\section*{Squared-Lorentzian Doppler profile of a sputtered vapour}

\textbf{Statement.} A uniform, unbounded flat plate under steady ion bombardment emits atoms of mass $m$ into $z>0$ without collisions. Let $\theta$ be the angle from the normal, $E$ the kinetic energy, $U$ the surface binding energy and $v_b=\sqrt{2U/m}$. For the cosine--Thompson flux per unit energy and solid angle,
\begin{equation}
J_3=K_3\,\frac{E\cos\theta}{(E+U)^3},\qquad 0<E<\infty,
\end{equation}
the normalised density of atoms with velocity component $u$ along a fixed direction $x$ in the surface is
\begin{equation}
g(u)=\frac{2v_b^3}{\pi\,(u^2+v_b^2)^2}.
\end{equation}
Its half-width at half-maximum is
\begin{equation}
u_{1/2}=v_b\sqrt{\sqrt2-1}.
\end{equation}
A model with a single emission plane has the same profile.

\textbf{One-plane model.} Let atoms leave in the $xz$ plane alone, with velocity $(u,w)=(v\sin\theta,\,v\cos\theta)$, $w>0$, and flux per unit energy and plane angle
\begin{equation}
J_2=K_2\,\frac{E\cos^2\theta}{(E+U)^3},\qquad -\frac{\pi}{2}<\theta<\frac{\pi}{2}.
\end{equation}

\textbf{Proof for the model.} In the steady state, density is flux divided by the normal velocity $v\cos\theta$. With $dE=mv\,dv$ and $du\,dw=v\,dv\,d\theta$, the density per unit velocity area is
\begin{equation}
f_2=\frac{J_2\,m}{v\cos\theta}
=\frac{4K_2}{m}\,\frac{w}{(u^2+w^2+v_b^2)^3}.
\end{equation}
Integration over the normal component gives
\begin{equation}
n_2(u)=\int_0^\infty f_2\,dw=\frac{K_2}{m}\,\frac{1}{(u^2+v_b^2)^2}.
\end{equation}
Since $\int_{-\infty}^{\infty}(u^2+v_b^2)^{-2}du=\pi/(2v_b^3)$, normalisation yields $g(u)$. Half the maximum requires $(u^2+v_b^2)^2=2v_b^4$, which gives $u_{1/2}$.

\textbf{Comparison with the general statement.} In three dimensions the velocity volume is $v^2\,dv\,d\Omega$, so
\begin{equation}
f_3=\frac{J_3\,m}{v^2\cos\theta}=\frac{4K_3}{m}\,\frac{1}{(v^2+v_b^2)^3}.
\end{equation}
Put $v_y=\rho\cos\varphi$ and $v_z=\rho\sin\varphi$ with $0<\varphi<\pi$. The volume element $\rho\,d\rho\,d\varphi\,du$ supplies the factor that $w$ supplies in $f_2$, and each slice $d\varphi$ contributes equally:
\begin{equation}
n_3(u)=\int_0^\pi d\varphi\int_0^\infty f_3\,\rho\,d\rho
=\frac{\pi K_3}{m}\,\frac{1}{(u^2+v_b^2)^2}.
\end{equation}
The two densities differ by a constant factor, which normalisation removes. At $u=v_b$ the model gives $n_2(v_b)/n_2(0)=1/4$; numerical integration of $f_3$ over $v_y$ and $v_z$ gives 0.2500.

\textbf{Numbers.} For a model tungsten plate take $m=$ 184 amu, an assumed binding energy $U=$ 9 eV and an assumed rest wavelength $\lambda_0=$ 400 nm. Then $v_b=$ 3070 m/s and $u_{1/2}=$ 1980 m/s. The fraction of atoms with $|u|<u_{1/2}$ is
\begin{equation}
P=\frac{2}{\pi}\left(\arctan s+\frac{s}{1+s^2}\right),\qquad s=\sqrt{\sqrt2-1},
\end{equation}
or 0.654.

Let the line of sight lie along $x$, with $u>0$ for receding atoms. Assume equal emission per atom at every velocity, no reabsorption and no broadening other than Doppler. To first order in $u/c$, $\lambda-\lambda_0=\lambda_0u/c$, so the full width at half-maximum is
\begin{equation}
\Delta\lambda=\frac{2\lambda_0v_b}{c}\sqrt{\sqrt2-1},
\end{equation}
which is 0.00528 nm for this model.

Intensity relative to the line centre is plotted against the wavelength shift $\lambda-\lambda_0$, with $m=$ 184 amu, $U=$ 9 eV and $\lambda_0=$ 400 nm held fixed. The symmetric profile falls to half its maximum at shifts of ±0.00264 nm, and its wings continue beyond these marks.

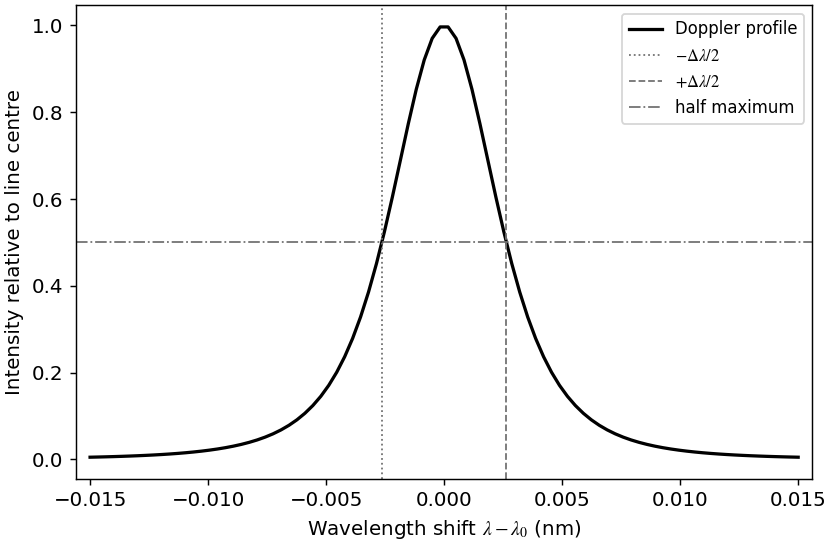

